\section*{Threshold voltage for a DRAM retention target: the assumption of constant leakage current}

\subsection*{Statement}

A DRAM cell stores a high level $V_1$ on a capacitance $C_s$, which discharges through an n-channel access transistor into a bit line held at 0~V. The word line is at $V_{\mathrm{WL,off}}$. Let $V_T$ be the threshold voltage, $I_0$ the drain current at $V_{GS}=V_T$, and $S$ the subthreshold swing per decade of current. Call $M=V_T-V_{\mathrm{WL,off}}$ the gate margin. If the leakage current does not depend on the storage-node voltage $V$, the node loses no more than $\Delta V$ in a time $t$ when
\begin{equation}
M\ \ge\ M_0\equiv S\log_{10}\frac{I_0\,t}{C_s\,\Delta V}.
\label{eq:basic}
\end{equation}

The assumption examined here is that independence of $V$. Drop it by letting the drain lower the source barrier, so that the threshold at drain voltage $V$ is
\begin{equation}
V_{\mathrm{th}}(V)=V_T-\eta\,(V-V_{\mathrm{ref}}).
\label{eq:dibl}
\end{equation}
Here $\eta\ge0$ is the coefficient of drain-induced barrier lowering, and $V_{\mathrm{ref}}$ is the drain voltage at which $V_T$ is specified. The condition becomes
\begin{equation}
M\ \ge\ M_0+\delta,\qquad \delta=\delta_1-\rho .
\label{eq:full}
\end{equation}
The first correction, linear in $\eta$, is
\begin{equation}
\delta_1=\eta\,(V_m-V_{\mathrm{ref}}),\qquad V_m=V_1-\frac{\Delta V}{2}.
\label{eq:first}
\end{equation}
It amounts to using in Eq.~\eqref{eq:basic} the threshold at the midpoint $V_m$ of the allowed voltage drop. The remainder is
\begin{equation}
\rho=S\log_{10}\frac{\sinh(x/2)}{x/2},\qquad x=\frac{\eta\,\Delta V\ln10}{S},
\label{eq:rho}
\end{equation}
with $\rho=0$ at $x=0$. It is non-negative and obeys
\begin{equation}
\rho_2\left(1-\frac{x^2}{120}\right)\le\rho\le\rho_2,\qquad
\rho_2=\frac{\eta^2\,\Delta V^2\ln10}{24\,S}.
\label{eq:bounds}
\end{equation}

For the model cell with assumed parameters treated below, at 77 K and $S$ = 20 mV per decade, $M_0$ is 168.0 mV. The first correction is $-5.0$ mV if $V_T$ is specified at the stored level, and $+40.0$ mV if it is specified at an assumed drain voltage of 0.1 V.

\subsection*{Premises}

\begin{enumerate}
\item The subthreshold channel current is the sole leakage path of the model. The capacitance $C_s$ is constant, and $0<\Delta V<V_1$.
\item The bit line, word line and body stay at fixed voltages. The bit line is the source and the storage node is the drain, so $V_{GS}=V_{\mathrm{WL,off}}$ and $V_{DS}=V$.
\item For $V_1-\Delta V\le V\le V_1$ the transistor is below threshold, $V_{\mathrm{WL,off}}<V_{\mathrm{th}}(V)$, and its current is
\begin{equation}
I(V)=I_0\,10^{[V_{\mathrm{WL,off}}-V_{\mathrm{th}}(V)]/S},
\label{eq:current}
\end{equation}
with constant $I_0$ and $S$. The threshold is thus defined at each drain voltage by the same current $I_0$.
\item Equation~\eqref{eq:dibl} holds with constant $\eta$ over a range that contains this interval and $V_{\mathrm{ref}}$.
\end{enumerate}

\subsection*{Where the assumption enters}

With $\tau$ the time since writing, charge conservation gives $C_s\,dV/d\tau=-I(V)$. The current is positive, so $V$ falls monotonically. Separating the variables gives the time needed to lose $\Delta V$:
\begin{equation}
t_{\mathrm{ret}}=C_s\int_{V_1-\Delta V}^{V_1}\frac{dV}{I(V)}.
\label{eq:tret}
\end{equation}
The retention target is the inequality $t_{\mathrm{ret}}\ge t$.

The assumption enters at the next step, when $I$ is taken outside the integral. For $\eta=0$ the current is $I_0\,10^{-M/S}$ throughout, and $t_{\mathrm{ret}}$ equals
\begin{equation}
t_0=\frac{C_s\,\Delta V}{I_0}\,10^{M/S}.
\label{eq:t0}
\end{equation}
Taking the decimal logarithm of $t_0\ge t$ gives Eq.~\eqref{eq:basic}. For $\eta>0$ the threshold rises as the node discharges, and the current falls. Equation~\eqref{eq:tret} then calls for the average of $1/I$ over the voltage interval.

\subsection*{Proof of the corrected condition}

Put $V=V_m+v$ with $|v|\le\Delta V/2$. By Eqs.~\eqref{eq:dibl} and \eqref{eq:first},
$V_{\mathrm{th}}(V)-V_{\mathrm{WL,off}}=M-\delta_1-\eta v$, so that
\begin{equation}
\frac{1}{I}=\frac{1}{I_0}\,10^{(M-\delta_1)/S}\,e^{-xv/\Delta V}.
\end{equation}
The last factor integrates to
\begin{equation}
\int_{-\Delta V/2}^{\Delta V/2}e^{-xv/\Delta V}\,dv=\Delta V\,\frac{\sinh(x/2)}{x/2}.
\end{equation}
Inserting this in Eq.~\eqref{eq:tret} and using Eqs.~\eqref{eq:t0} and \eqref{eq:rho} gives
\begin{equation}
t_{\mathrm{ret}}=t_0\,10^{-\delta_1/S}\,\frac{\sinh(x/2)}{x/2}=t_0\,10^{-\delta/S}.
\label{eq:ratio}
\end{equation}
The logarithm of $t_{\mathrm{ret}}\ge t$ is now Eq.~\eqref{eq:full}.

To bound $\rho$, use Euler's product for the hyperbolic sine:
\begin{equation}
\ln\frac{\sinh(x/2)}{x/2}=\sum_{k=1}^{\infty}\ln(1+z_k),\qquad z_k=\frac{x^2}{4\pi^2k^2}.
\end{equation}
Each term is non-negative, hence $\rho\ge0$. For $z\ge0$ one has $z-z^2/2\le\ln(1+z)\le z$. The sums $\sum k^{-2}=\pi^2/6$ and $\sum k^{-4}=\pi^4/90$ then give
\begin{equation}
\frac{x^2}{24}-\frac{x^4}{2880}\ \le\ \ln\frac{\sinh(x/2)}{x/2}\ \le\ \frac{x^2}{24}.
\end{equation}
Multiplication by $S/\ln10$ yields Eq.~\eqref{eq:bounds}. The remainder is therefore of second order in $\eta$, and $\delta_1$ is the whole first-order term.

\subsection*{Consequences}

Since $\rho\ge0$, the margin $M_0+\delta_1$ meets the target and exceeds the least sufficient margin by at most $\rho_2$. The uncorrected margin $M_0$ meets the target if $V_{\mathrm{ref}}\ge V_m$, and it misses the target if $\delta_1>\rho_2$.

The correction $\delta_1$ does not contain $S$, whereas $M_0$ is proportional to $S$. With the other parameters fixed, the relative correction $\delta_1/M_0$ grows as $1/S$ when the swing is reduced.

If $V_T$ is specified at the stored level, $V_{\mathrm{ref}}=V_1$, the results reduce to
\begin{equation}
\delta_1=-\frac{\eta\,\Delta V}{2},\qquad
\frac{\rho}{|\delta_1|}\le\frac{x}{12},\qquad
\frac{t_{\mathrm{ret}}}{t_0}=\frac{e^x-1}{x}.
\label{eq:stored}
\end{equation}
In this case the first correction describes the voltage shift well when $x\ll12$, while agreement of $t_0$ with $t_{\mathrm{ret}}$ needs the stronger condition $x\ll1$.

\subsection*{Size of the correction at 77 K}

Take $T$ = 77 K, $S$ = 20 mV per decade and a target $t$ = 10 s. The model cell has the assumed parameters $C_s$ = 20 fF, $I_0$ = 100 nA, $V_1$ = 1.0 V, $\Delta V$ = 0.2 V and $\eta$ = 0.05. All results below belong to this model.

The logarithm in Eq.~\eqref{eq:basic} is 8.40 decades, giving $M_0$ = 168.0 mV. The expansion parameter is $x$ = 1.15. The remainder is $\rho$ = 0.475 mV, against the bound $\rho_2$ = 0.480 mV; neither depends on $V_{\mathrm{ref}}$.

The table lists three choices of reference voltage: the stored level, the midpoint and the assumed low drain voltage. Its last column is the retention time, relative to the target, of a cell given the uncorrected margin $M=M_0$. For such a cell $t_0=t$, so the ratio is $10^{-\delta/S}$ by Eq.~\eqref{eq:ratio}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$V_{\mathrm{ref}}$ (V) & $\delta_1$ (mV) & $\delta$ (mV) & $M_0+\delta$ (mV) & $t_{\mathrm{ret}}/t$ at $M=M_0$\\
\hline
1.0 & $-5.00$ & $-5.47$ & 162.5 & 1.88\\
0.9 & $0$ & $-0.47$ & 167.5 & 1.06\\
0.1 & $40.00$ & $39.53$ & 207.5 & 0.0106\\
\hline
\end{tabular}
\end{center}

The three corrected margins express the same requirement on the transistor, because they change with $V_{\mathrm{ref}}$ just as $V_T$ does. Among all the cells in the table, the smallest value of $V_{\mathrm{th}}(V)-V_{\mathrm{WL,off}}$ during the discharge is 123 mV. It is positive, as the third premise requires.

With $V_T$ specified at the stored level, the first correction lowers the required margin by 3.0\%, and the constant-current formula underestimates the retention time by a factor of 1.88. With $V_T$ specified at 0.1 V, the first correction raises the required margin by 24\%, and a cell designed with Eq.~\eqref{eq:basic} falls short of its target by a factor of 95.

To isolate the effect of the steep swing, keep the other parameters and assume instead $S$ = 80 mV per decade. Then $M_0$ is 672 mV and $\delta_1$ is unchanged. The two relative corrections shrink to 0.74\% and 6.0\%, and the two time factors to 1.16 and 3.2.

By Eq.~\eqref{eq:ratio}, a cell given the uncorrected margin $M_0$ has $t_{\mathrm{ret}}/t=10^{-\delta/S}$, and the figure shows this ratio against $S$ for the three reference voltages of the table, at fixed $\eta$ = 0.05, $V_1$ = 1.0 V and $\Delta V$ = 0.2 V. With $V_T$ specified at the stored level the cell outlasts its target, and with $V_T$ specified at 0.1 V it falls short; both departures grow as the swing is reduced. The midpoint curve, for which only the remainder $\rho$ is left, stays just above the target.

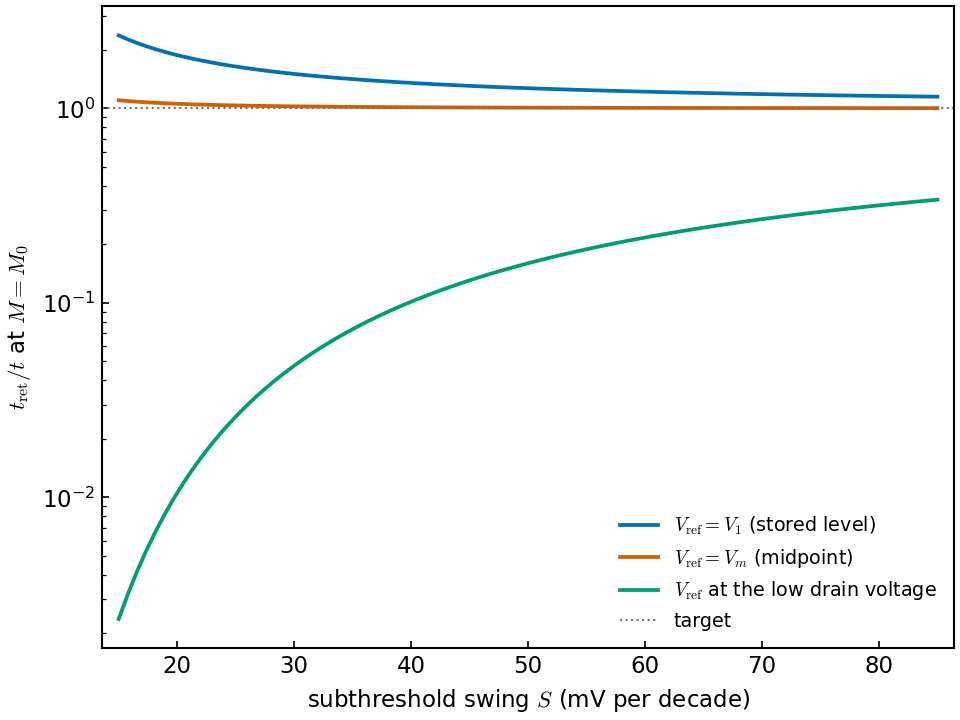

A second dependence on $V$ arises if the current injected back from the drain is included. For Boltzmann carriers it multiplies Eq.~\eqref{eq:current} by $1-e^{-qV/k_BT}$, where $q$ is the elementary charge and $k_B$ is Boltzmann's constant. During the discharge this factor lies between $1-e^{-w}$ and 1, with $w=q(V_1-\Delta V)/k_BT$. By Eq.~\eqref{eq:tret} it lengthens $t_{\mathrm{ret}}$ by a factor of at most $1/(1-e^{-w})$, and so lowers the required margin by at most
\begin{equation}
-S\log_{10}\left(1-e^{-w}\right)\ \le\ \frac{S}{\ln10}\,\frac{1}{e^{w}-1}.
\end{equation}
At 77 K, $w$ = 121, and this bound is below one nanovolt. The corrected margins in the table therefore hold to the figures shown with back-injection included.